# What do steps in the carbon uptake of tantalum reveal about its carbides?

**Question**

Tantalum is equilibrated at 1600 K with a CH₄/H₂ stream. The hydrogen pressure is 100 kPa, and $x=p_{\mathrm{CH_4}}/p_{\mathrm{H_2}}$ is fixed in each run. My readings, made up for the exercise, are:

| Event | Threshold $x$ | Relative mass gain $w$ on the following plateau |
|---|---|---|
| First step, $x_1$ | 5.0 × 10⁻¹⁰ | 3.31 % |
| Second step, $x_2$ | 4.0 × 10⁻⁶ | 6.59 % |
| Graphite appears, $x_g$ | 0.0016 | no plateau |

The errors are independent, with standard deviations $s$ = 0.10 in each $\ln x$ and $\sigma_w$ = 0.03 percentage points in each $w$.

What is minimised here? Could the uptake fall as $x$ rises? How do I get the carbides' compositions and Gibbs energies, with errors?

**Answer**

**Minimum principle.** At fixed temperature and pressure, sample plus reservoir minimise their total Gibbs energy. A reservoir at fixed chemical potential $\mu$ loses $\mu b$ on supplying an amount $b$ of one element. The sample, with Gibbs energy $G$, therefore minimises

$$\Phi=G-\mu b,$$

with the other elements conserved.

**Monotonic uptake.** Let $(G,b)$ be a minimiser at $\mu$ and $(G',b')$ one at $\mu'$. Then

$$G-\mu b\le G'-\mu b',\qquad G'-\mu' b'\le G-\mu' b.$$

Adding gives

$$(\mu'-\mu)(b'-b)\ge0.$$

Hence $db/d\mu\ge0$ wherever the derivative exists. Where minimisers of different content tie, $b$ jumps upward with rising $\mu$.

**Reservoir.** Assume ideal gases and solids with pressure-independent Gibbs energies that exchange carbon alone. The equilibrium CH₄ ⇌ C + 2H₂ gives

$$\mu=\mu^\circ_{\mathrm{CH_4}}-2\mu^\circ_{\mathrm{H_2}}+RT\ln\frac{x\,p^\circ}{p_{\mathrm{H_2}}},$$

where $p^\circ$ is the standard pressure. At fixed $p_{\mathrm{H_2}}$, the uptake thus cannot fall as $x$ rises.

Set the Gibbs energies of tantalum metal and graphite to zero. Graphite appears at $\mu=0$, so $\mu=RTL$ with $L=\ln(x/x_g)$. Beyond $x_g$, depositing graphite lowers $\Phi$ without bound.

**Inversion.** Model the solids as carbon-free metal and two carbides $\mathrm{TaC}_{c_j}$ of fixed composition, with formation Gibbs energies $g_j$ per mole of Ta. Since $\Phi$ is linear in the phase amounts, the lowest of $0$, $g_1-\mu c_1$ and $g_2-\mu c_2$ selects the phase.

The plateaus give $c_j=w_jM_{\mathrm{Ta}}/M_{\mathrm C}$, with atomic masses 180.95 and 12.011 amu. Equating neighbouring lines at each step, with $L_j=\ln(x_j/x_g)$, gives

$$g_1=RTc_1L_1,\qquad g_2=g_1+RT(c_2-c_1)L_2.$$

Because $x_1<x_2<x_g$, each carbide has its own interval of stability.

Which solid has the lowest $\Phi$ at a given $x$? The plot shows $\Phi$ per mole of Ta for the three solids at 1600 K and $p_{\mathrm{H_2}}$ = 100 kPa: the lowest line passes from the metal to carbide 1 at $x_1$ and to carbide 2 at $x_2$, each time to a steeper line and hence a higher carbon content. At the right edge, $x=x_g$ and $\mu=0$, so the carbide lines end at $g_1$ = -99.4 and $g_2$ = -138.8 kJ per mole of Ta.

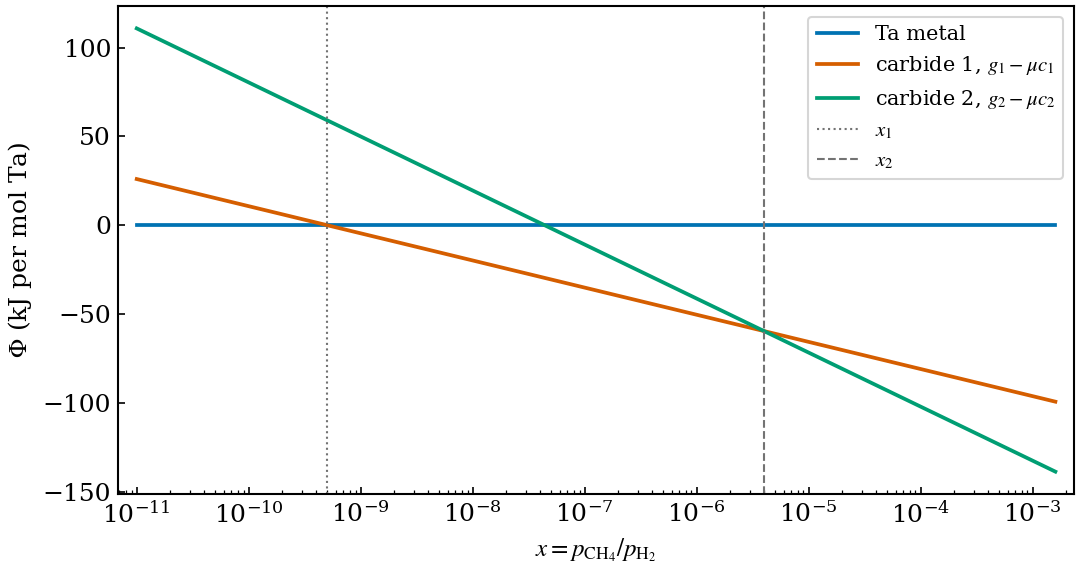

**Errors.** Take $T$ and the atomic masses as error-free, so that each $c_j$ has $\sigma_c=\sigma_wM_{\mathrm{Ta}}/M_{\mathrm C}$. To first order, with $y=\ln x$,

$$\frac{\delta g_1}{RT}=L_1\delta c_1+c_1(\delta y_1-\delta y_g),$$

$$\frac{\delta g_2}{RT}=(L_1-L_2)\delta c_1+L_2\delta c_2+c_1\delta y_1+(c_2-c_1)\delta y_2-c_2\delta y_g.$$

Averaging squares and products over the independent errors yields

$$\frac{\sigma_1^2}{(RT)^2}=L_1^2\sigma_c^2+2c_1^2s^2,$$

$$\frac{\sigma_2^2}{(RT)^2}=\left[(L_1-L_2)^2+L_2^2\right]\sigma_c^2+\left[c_1^2+(c_2-c_1)^2+c_2^2\right]s^2,$$

$$\frac{\operatorname{cov}(g_1,g_2)}{(RT)^2}=L_1(L_1-L_2)\sigma_c^2+c_1(c_1+c_2)s^2.$$

The model's parameters are then:

| Carbide | $c_j$ | $g_j$ (kJ per mol Ta) |
|---|---|---|
| 1 | 0.4987 ± 0.0045 | -99.4 ± 1.3 |
| 2 | 0.9928 ± 0.0045 | -138.8 ± 1.7 |

The compositions match Ta₂C and TaC within two standard deviations. The two energies share the readings $w_1$, $x_1$ and $x_g$, which gives their errors a correlation coefficient of 0.80.